Dear colleague,

I shall derive how the interaction energy of two atoms divides, through second order, into electrostatic, induction and dispersion parts. I then apply the result to Mg with Ca, taken as neutral spherical atoms. For such a pair the multipole series of the induction energy vanishes term by term, and a model will give you bounds on the induction that remains when the charge clouds overlap.

## Premises

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree.

1. The nuclei are fixed, that of A at the origin and that of B at $\mathbf R$ on the $z$ axis, with $R>0$. The particles of A interact with those of B through the instantaneous Coulomb force.
2. Each electron is assigned to A or to B. Wavefunctions are antisymmetric within each atom, and no antisymmetry is imposed between the atoms. Perturbation theory in this space of product states is what I mean by the *polarisation expansion*.
3. Each isolated atom has a complete orthonormal set of eigenstates, and its ground state is nondegenerate and separated from the rest of the spectrum by a gap. Sums over states include integrals over any continuum.

Write

$$H_A|m\rangle_A=E_m^A|m\rangle_A,\qquad H_B|n\rangle_B=E_n^B|n\rangle_B,$$

with the label 0 for the ground states. The excitation energies are $\varepsilon_m^A=E_m^A-E_0^A$ and $\varepsilon_n^B=E_n^B-E_0^B$. Their smallest nonzero values are the gaps $\Delta_A$ and $\Delta_B$.

The two Hamiltonians act on different electrons. The products $|mn\rangle=|m\rangle_A|n\rangle_B$ are therefore a complete set of eigenstates of $H_0=H_A+H_B$. The ground state $|00\rangle$ is nondegenerate, with energy $E^{(0)}=E_0^A+E_0^B$, and $|mn\rangle$ lies above it by $\varepsilon_m^A+\varepsilon_n^B$.

## The interaction and its matrix elements

With nuclear charges $Z_A$ and $Z_B$, define the charge density operators

$$\hat\rho_A(\mathbf r)=Z_A\delta(\mathbf r)-\sum_{i\in A}\delta(\mathbf r-\mathbf r_i),\qquad \hat\rho_B(\mathbf r)=Z_B\delta(\mathbf r-\mathbf R)-\sum_{j\in B}\delta(\mathbf r-\mathbf r_j).$$

By premise 1 the interaction is

$$V=\iint\frac{\hat\rho_A(\mathbf r)\,\hat\rho_B(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.\tag{1}$$

Multiplying out the densities gives you the repulsion of the nuclei, the attraction of each nucleus for the electrons of the other atom, and the repulsion between the two sets of electrons.

Each factor in (1) acts on one atom, so its matrix element between product states factorises. With $\rho_A^m(\mathbf r)=\langle m|\hat\rho_A(\mathbf r)|0\rangle_A$, and likewise for B,

$$V_{mn}\equiv\langle mn|V|00\rangle=\iint\frac{\rho_A^m(\mathbf r)\,\rho_B^n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.\tag{2}$$

For $m=0$ the function $\rho_A^0$ is the ground-state charge density, nucleus included. For $m\ne0$ it is a transition density. A transition density carries no net charge, because the integral of $\hat\rho_A$ is a number and $|m\rangle_A$ is orthogonal to $|0\rangle_A$.

## The first two orders

Consider $H(\lambda)=H_0+\lambda V$, and expand the eigenvalue and eigenstate that start from $|00\rangle$:

$$E=E^{(0)}+\lambda E^{(1)}+\lambda^2E^{(2)}+\dots,\qquad |\Psi\rangle=|00\rangle+\lambda|\Psi^{(1)}\rangle+\lambda^2|\Psi^{(2)}\rangle+\dots$$

The energies I am after are these Taylor coefficients at $\lambda=0$; their definition does not require the series to converge at $\lambda=1$. I fix the normalisation by $\langle00|\Psi\rangle=1$, which makes every correction orthogonal to $|00\rangle$. Collecting the terms in $\lambda$ and in $\lambda^2$ of the Schrödinger equation gives

$$(H_0-E^{(0)})|\Psi^{(1)}\rangle+(V-E^{(1)})|00\rangle=0,\tag{3}$$

$$(H_0-E^{(0)})|\Psi^{(2)}\rangle+(V-E^{(1)})|\Psi^{(1)}\rangle=E^{(2)}|00\rangle.\tag{4}$$

Project (3) on $\langle00|$. The first term drops out, leaving $E^{(1)}=V_{00}$. Project it instead on any other $\langle mn|$, and you obtain

$$\langle mn|\Psi^{(1)}\rangle=-\frac{V_{mn}}{\varepsilon_m^A+\varepsilon_n^B},$$

where premise 3 keeps the denominator positive. Projecting (4) on $\langle00|$ gives $E^{(2)}=\langle00|V|\Psi^{(1)}\rangle$. Insert the coefficients just found and use the fact that $V$ is Hermitian:

$$E^{(2)}=-\sum_{(m,n)\ne(0,0)}\frac{|V_{mn}|^2}{\varepsilon_m^A+\varepsilon_n^B}.\tag{5}$$

## The electrostatic energy

Setting $m=n=0$ in (2) gives

$$E^{(1)}=E_{\rm elst}=\iint\frac{\rho_A^0(\mathbf r)\,\rho_B^0(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.\tag{6}$$

This is the Coulomb energy of the two unperturbed charge densities. To carry it further, I introduce the static potential of unperturbed A and the operator for the energy of B's charges in that potential:

$$\phi_A(\mathbf r')=\int\frac{\rho_A^0(\mathbf r)}{|\mathbf r-\mathbf r'|}\,d^3r,\qquad \hat V_A=\int\phi_A\,\hat\rho_B\,d^3r'=Z_B\phi_A(\mathbf R)-\sum_{j\in B}\phi_A(\mathbf r_j).\tag{7}$$

The subscript names the source: $\hat V_A$ acts on the electrons of B. Interchanging the atoms defines $\phi_B$ and $\hat V_B$. In this notation $E^{(1)}=\langle0|\hat V_A|0\rangle_B=\langle0|\hat V_B|0\rangle_A$.

## The partition of the second order

Every pair $(m,n)$ in (5) belongs to one of three classes, and to no more than one: A alone is excited, B alone is excited, or both are.

Take B alone, so that $m=0$ and $n\ne0$. The integral over $\mathbf r$ in (2) then produces $\phi_A$, and $V_{0n}=\langle n|\hat V_A|0\rangle_B$. The denominator reduces to $\varepsilon_n^B$. The class with A alone excited follows by interchange, and the third class keeps the form it has in (5). Hence

$$\boxed{E^{(2)}=E_{\rm ind}(A)+E_{\rm ind}(B)+E_{\rm disp}}\tag{8}$$

with

$$E_{\rm ind}(A)=-\sum_{m\ne0}\frac{|\langle0|\hat V_B|m\rangle_A|^2}{E_m^A-E_0^A},\qquad E_{\rm ind}(B)=-\sum_{n\ne0}\frac{|\langle0|\hat V_A|n\rangle_B|^2}{E_n^B-E_0^B},\tag{9}$$

$$E_{\rm disp}=-\sum_{m\ne0}\sum_{n\ne0}\frac{|V_{mn}|^2}{\varepsilon_m^A+\varepsilon_n^B}.\tag{10}$$

Equations (6) and (8)–(10) rest on premises 1–3. I have made no expansion in $1/R$, so they hold for overlapping densities too, as coefficients of the polarisation expansion. By premise 2 they contain no exchange of electrons between the atoms. Each of the three second-order parts is negative or zero, since its numerators are squared moduli and its denominators are positive.

**Induction.** Apply the steps from (3) to (5) to atom B by itself, with Hamiltonian $H_B+\lambda\hat V_A$. The second-order energy that results is $E_{\rm ind}(B)$. It is thus the energy of B's response to the fixed potential of A. The first-order state of that problem changes the density of B by $\lambda\rho_B^{(1)}$, where

$$\rho_B^{(1)}(\mathbf r)=-2\,{\rm Re}\sum_{n\ne0}\frac{\rho_B^n(\mathbf r)^*\,V_{0n}}{\varepsilon_n^B}.$$

Multiplying by $\phi_A$ and integrating turns $\rho_B^{n*}$ into $V_{0n}^*$, so that

$$E_{\rm ind}(B)=\tfrac12\int\phi_A\,\rho_B^{(1)}\,d^3r.$$

The induction energy is half the Coulomb energy of the induced charge in the potential that induces it.

**Dispersion.** Write each density operator as its mean plus a fluctuation, $\hat\rho=\rho^0+\delta\hat\rho$. Equation (1) becomes

$$V=E^{(1)}+(\hat V_A-E^{(1)})+(\hat V_B-E^{(1)})+\iint\frac{\delta\hat\rho_A(\mathbf r)\,\delta\hat\rho_B(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

A fluctuation operator has zero mean, so acting on an atom's ground state it gives a state orthogonal to that ground state. The second term therefore excites B alone, the third excites A alone, and the fourth excites both. Dispersion is the second-order energy of the fourth term, the coupling between the charge fluctuations of the two atoms.

## Bounds on the three parts

Completeness lets us sum the numerators of each class. For B alone,

$$W_B\equiv\sum_{n\ne0}|V_{0n}|^2=\langle0|\hat V_A^2|0\rangle_B-(E^{(1)})^2,\tag{11}$$

and $W_A$ follows by interchange. The sum of $|V_{mn}|^2$ over all pairs is $\langle00|V^2|00\rangle$. To get the third class, remove the terms with $m=0$ and those with $n=0$, and restore the term $(0,0)$, which has been removed twice:

$$W_{AB}=\langle00|V^2|00\rangle-\langle0|\hat V_A^2|0\rangle_B-\langle0|\hat V_B^2|0\rangle_A+(E^{(1)})^2.\tag{12}$$

Replacing every denominator by the smallest one in its class cannot decrease the magnitude of the sum. Dropping terms cannot increase it, since all terms have the same sign. If $L$ denotes the magnitude of the contribution from the lowest level of a class, then

$$L_B\le|E_{\rm ind}(B)|\le U_B\equiv\frac{W_B}{\Delta_B},\qquad L_{AB}\le|E_{\rm disp}|\le U_{AB}\equiv\frac{W_{AB}}{\Delta_A+\Delta_B},\tag{13}$$

with corresponding bounds $L_A$ and $U_A$ for the induction energy of A.

## Two neutral spherical atoms

For Mg (A) and Ca (B) I add a fourth premise: each atom is neutral, its Hamiltonian is invariant under rotations about its nucleus, and its electron number density at distance $s$ from the nucleus obeys $\nu(s)\le Ke^{-\kappa s}$ for some positive $K$ and $\kappa$.

A rotation maps a nondegenerate state onto itself up to a phase, so $\nu$ is spherical. By Newton's shell theorem, the electrons inside radius $r$ act as if they were at the centre, while each shell outside contributes a constant potential:

$$\phi_A(r)=\frac{Z_A}{r}-\frac{4\pi}{r}\int_0^r\nu_A s^2\,ds-4\pi\int_r^\infty\nu_A s\,ds.$$

Neutrality means $Z_A=4\pi\int_0^\infty\nu_As^2\,ds$, which reduces this to

$$\phi_A(r)=4\pi\int_r^\infty\nu_A(s)\,s\left(\frac sr-1\right)ds.\tag{14}$$

The potential is thus nonnegative, and no larger than $1/r$ times the number of electrons outside $r$. It falls at least exponentially, and every coefficient of its expansion in powers of $1/r$ is zero. The multipolar electrostatic and induction energies are what you get by putting that expansion, and the one for B, into (7) and (9). They vanish term by term.

The unexpanded energies depend on the penetration of one atom into the other's cloud. The nuclear term of (7) is a constant and does not affect the variance (11). The Cauchy–Schwarz inequality, applied to the sum over the $Z_B$ electrons, then gives

$$W_B\le Z_B\int\nu_B\,\phi_A^2\,d^3r.$$

Divide space at the plane midway between the nuclei. On B's side, $\phi_A$ is exponentially small in $R$ and $\nu_B$ has a finite integral. On A's side, $\nu_B\le Ke^{-\kappa R/2}$, and $\phi_A^2$ has a finite integral because $\phi_A\le Z_A/r$ near the nucleus. By (13), $E_{\rm ind}(B)$ falls faster than any power of $1/R$, and so does $E_{\rm ind}(A)$. The same division of space shows this for $E^{(1)}=Z_B\phi_A(R)-\int\nu_B\phi_A\,d^3r$.

Dispersion involves transition densities, which need not be spherical. Let $\mathbf x$ and $\mathbf y$ be positions measured from the nuclei of A and B, and expand $1/|\mathbf R+\mathbf y-\mathbf x|$ in (2). Terms that lack either $\mathbf x$ or $\mathbf y$ integrate to zero, since transition densities carry no charge. The first surviving term is $(x_1y_1+x_2y_2-2x_3y_3)/R^3$, with the third axis along $z$. It couples the transition dipoles $\mathbf d_A^m=\int\mathbf x\,\rho_A^m\,d^3x$ and $\mathbf d_B^n=\int\mathbf y\,\rho_B^n\,d^3y$.

By rotational invariance, the sum of $d_i^*d_j$ over the states of one level is $\delta_{ij}/3$ times the sum of $|\mathbf d|^2$. Squaring the coupling therefore brings in the factor $(1+1+4)/9=2/3$, and the leading term of the multipole series of (10) is $-C_6/R^6$, with

$$C_6=\frac23\sum_{m\ne0}\sum_{n\ne0}\frac{|\mathbf d_A^m|^2\,|\mathbf d_B^n|^2}{\varepsilon_m^A+\varepsilon_n^B}.\tag{15}$$

## Numerical illustration: a model of Mg with Ca

I represent each atom by a point core of charge $+N$ and $N$ electrons, with an assumed $N$ = 2. The electrons move independently in an isotropic harmonic well of frequency $\omega$ centred on the core. The well stands for all forces within the atom, while the two atoms interact through the full Coulomb operator (1), with $Z_A=Z_B=N$. I assume $\omega_A$ = 0.16 hartree for the model Mg and $\omega_B$ = 0.11 hartree for the model Ca. All the numbers below belong to this model.

The ground state is a spin singlet with both electrons in the lowest orbital, and the gap is $\omega$. The orbital density is $g_\omega(x)=(\omega/\pi)^{3/2}e^{-\omega x^2}$, so the model satisfies premises 3 and 4.

**Electrostatics.** By the shell theorem a unit charge distributed as $g_w$ has the potential $u_w(r)={\rm erf}(\sqrt w\,r)/r$, and (14) gives $\phi_A(r)=N\,{\rm erfc}(\sqrt{\omega_A}\,r)/r$. I denote the average of a radial function over a Gaussian centred at distance $R$ by $\langle f\rangle_w$. Doing the angular integral gives

$$\langle f\rangle_w=\frac1R\sqrt{\frac w\pi}\int_0^\infty r f(r)\left[e^{-w(r-R)^2}-e^{-w(r+R)^2}\right]dr.\tag{16}$$

Variances add when Gaussians are convolved, so $\langle u_{\omega_A}\rangle_{\omega_B}=u_\mu(R)$, with $\mu=\omega_A\omega_B/(\omega_A+\omega_B)$. The potential of A averaged over an orbital of B is then

$$\Phi_A(R)=\langle\phi_A\rangle_{\omega_B}=N\,[u_{\omega_B}(R)-u_\mu(R)],$$

and (7) yields

$$E^{(1)}=N[\phi_A(R)-\Phi_A(R)]=\frac{N^2}{R}\left[{\rm erfc}(\sqrt{\omega_A}R)+{\rm erfc}(\sqrt{\omega_B}R)-{\rm erfc}(\sqrt\mu R)\right].\tag{17}$$

**Lower bounds.** An operator $f(\mathbf x_1)+f(\mathbf x_2)$ connects the ground state to the excited singlets with spatial part $(|k0\rangle+|0k\rangle)/\sqrt2$, where $k$ labels an excited orbital. The matrix element is $\sqrt2\,\langle k|f|0\rangle$. Each excited atom therefore contributes a factor $N$ to a sum of squared one-electron elements.

The three lowest excited orbitals are $\sqrt{2\omega}\,x_i$ times the ground orbital. Since $x_ig_\omega=-\partial_ig_\omega/(2\omega)$, an integration by parts gives

$$\langle i|f(|\mathbf R+\mathbf x|)|0\rangle=\frac{1}{\sqrt{2\omega}}\,\frac{\partial\langle f\rangle_\omega}{\partial R_i}.\tag{18}$$

Put $f=\phi_A$, square, and divide by the gap. With a prime for $d/dR$,

$$L_B=\tfrac12\alpha_B\,\Phi_A'(R)^2,\qquad \alpha_B=\frac{N}{\omega_B^2}.\tag{19}$$

A uniform field connects the ground state to this level and no other, so $\alpha_B$ is the static dipole polarisability of the model atom.

To excite both atoms, a term of $V$ must contain an electron coordinate of each, which singles out the electron–electron repulsion. Its average over both orbitals is $u_\mu(R)$. Applying (18) once for each atom gives the one-pair element $-\partial_i\partial_ju_\mu/(2\sqrt{\omega_A\omega_B})$. This matrix of second derivatives is diagonal, with entries $u_\mu'/R$, $u_\mu'/R$ and $u_\mu''$, so

$$L_{AB}=\frac{N^2\left[(u_\mu'')^2+2(u_\mu'/R)^2\right]}{4\omega_A\omega_B(\omega_A+\omega_B)}.\tag{20}$$

At large $R$ the bracket approaches $6/R^6$, and $L_{AB}$ approaches $C_6/R^6$ with $C_6=\tfrac32\alpha_A\alpha_B\,\mu$. Equation (15) gives the same coefficient, because the squared transition dipoles of each atom sum to $3N/(2\omega)$.

**Upper bounds.** Apply (11) to one electron and (12) to one pair of electrons, and restore the factors of $N$:

$$W_B=N\left[\langle\phi_A^2\rangle_{\omega_B}-\Phi_A^2\right],$$

$$W_{AB}=N^2\left[\langle r^{-2}\rangle_\mu-\langle u_{\omega_A}^2\rangle_{\omega_B}-\langle u_{\omega_B}^2\rangle_{\omega_A}+u_\mu(R)^2\right].$$

Each average is a single integral of the form (16), which I evaluate numerically. The bounds for A follow by interchanging the atoms.

**Values.** In atomic units the model has $\alpha_A$ = 78.1, $\alpha_B$ = 165 and $C_6$ = 1263. The table gives the energies in meV at three separations.

| Quantity | $R$ = 10 bohr | $R$ = 15 bohr | $R$ = 20 bohr |
|---|---|---|---|
| Separation in nm | 0.529 | 0.794 | 1.06 |
| Electrostatic energy $E^{(1)}$ | −3.29 | −4.42 × 10⁻⁴ | −2.80 × 10⁻⁹ |
| Induction of Mg, lower bound $L_A$ | 0.00883 | 3.05 × 10⁻¹⁰ | 2.06 × 10⁻²⁰ |
| Induction of Mg, upper bound $U_A$ | 0.347 | 5.97 × 10⁻⁷ | 1.72 × 10⁻¹⁴ |
| Induction of Ca, lower bound $L_B$ | 0.0182 | 6.45 × 10⁻¹⁰ | 4.36 × 10⁻²⁰ |
| Induction of Ca, upper bound $U_B$ | 4.42 | 2.82 × 10⁻⁵ | 4.76 × 10⁻¹² |
| Dispersion, lower bound $L_{AB}$ | 32.8 | 3.02 | 0.537 |
| Dispersion, upper bound $U_{AB}$ | 90.3 | 4.13 | 0.629 |
| $C_6/R^6$ | 34.4 | 3.02 | 0.537 |

The bounds refer to magnitudes; the second-order energies themselves are negative. At all three separations $E^{(1)}$ is attractive and $L_A$ and $L_B$ are positive. The electrostatic and induction energies of the model are therefore nonzero, although their multipole series vanish.

By (13), the ratio of the total induction energy to the dispersion energy cannot exceed $(U_A+U_B)/L_{AB}$. This limit is 0.15 at 10 bohr, 9.6 × 10⁻⁶ at 15 bohr and 8.9 × 10⁻¹² at 20 bohr. At each of these separations dispersion exceeds the electrostatic and induction energies together in magnitude. At 15 bohr the sum $E^{(1)}+E^{(2)}$ for the model pair lies between −4.13 and −3.02 meV, and electrostatics and induction supply less than one part in a thousand of it.

The steep fall of the electrostatic energy and of both bounds on the total induction, as the clouds cease to overlap, sets them apart from dispersion, whose lower bound merges with $C_6/R^6$ while its upper bound stays a little above. The figure shows you these magnitudes against $R$ on a logarithmic energy scale, for the model with $N$ = 2, $\omega_A$ = 0.16 hartree and $\omega_B$ = 0.11 hartree.

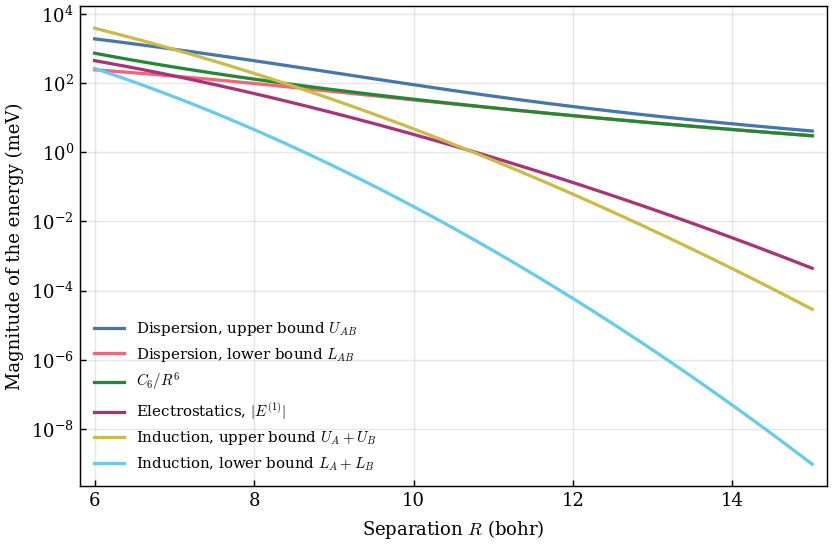

